# When does the cap stop mattering?

In auxiliary-field Monte Carlo, the local energy spikes where a walker's overlap with the trial state vanishes. Here the spikes are cut at $X$ with the walker distribution unchanged, for a two-site Hubbard model with one electron per spin, $U=4t$ and vanishing time step. The constrained path also removes walkers that reach zero overlap.

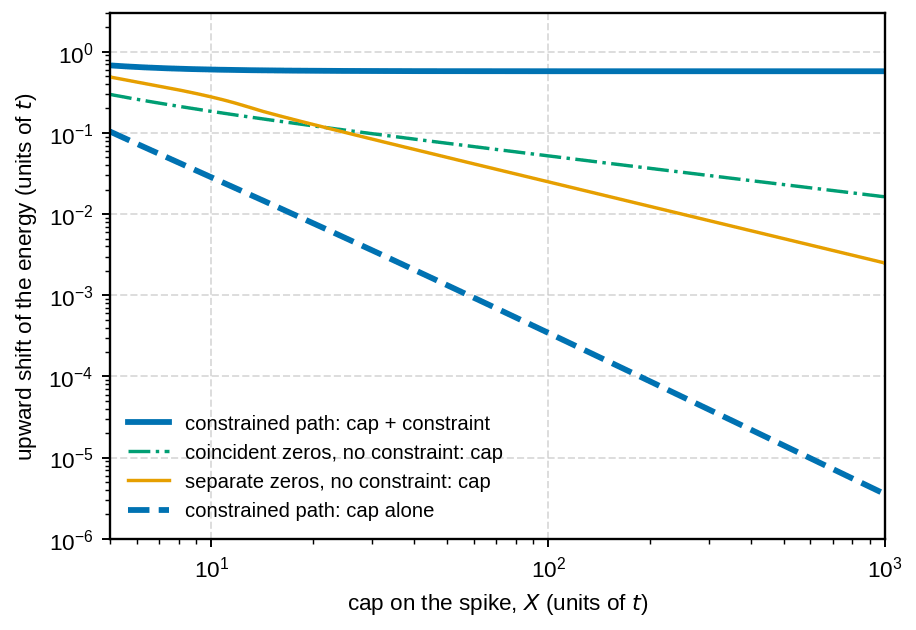

From roughly which $X$ onward does the cap shift the constrained-path energy by less than 1% of what the constraint does?

- **A.** $7\,t$
- **B.** $23\,t$
- **C.** $80\,t$
- **D.** $430\,t$

## Answer: B

The flat right end of the solid blue curve gives the constraint's shift. Go two decades below that level and read where the dashed blue curve arrives.

- **A** is only one decade down: the cap still adds a tenth of the constraint's shift.
- **C** is three decades down, a threshold of 0.1%.
- **D** takes the crossing from the orange curve, which belongs to unconstrained sampling.

The dashed curve falls nearly as $X^{-2}$, so each further factor of ten costs only about $\sqrt{10}$ in $X$. The constraint's shift stays, at about 70% of the exact $|E_0|=0.83\,t$. Without the constraint, the cap is the only bias drawn, and at $X=100\,t$ it still amounts to several percent of $|E_0|$.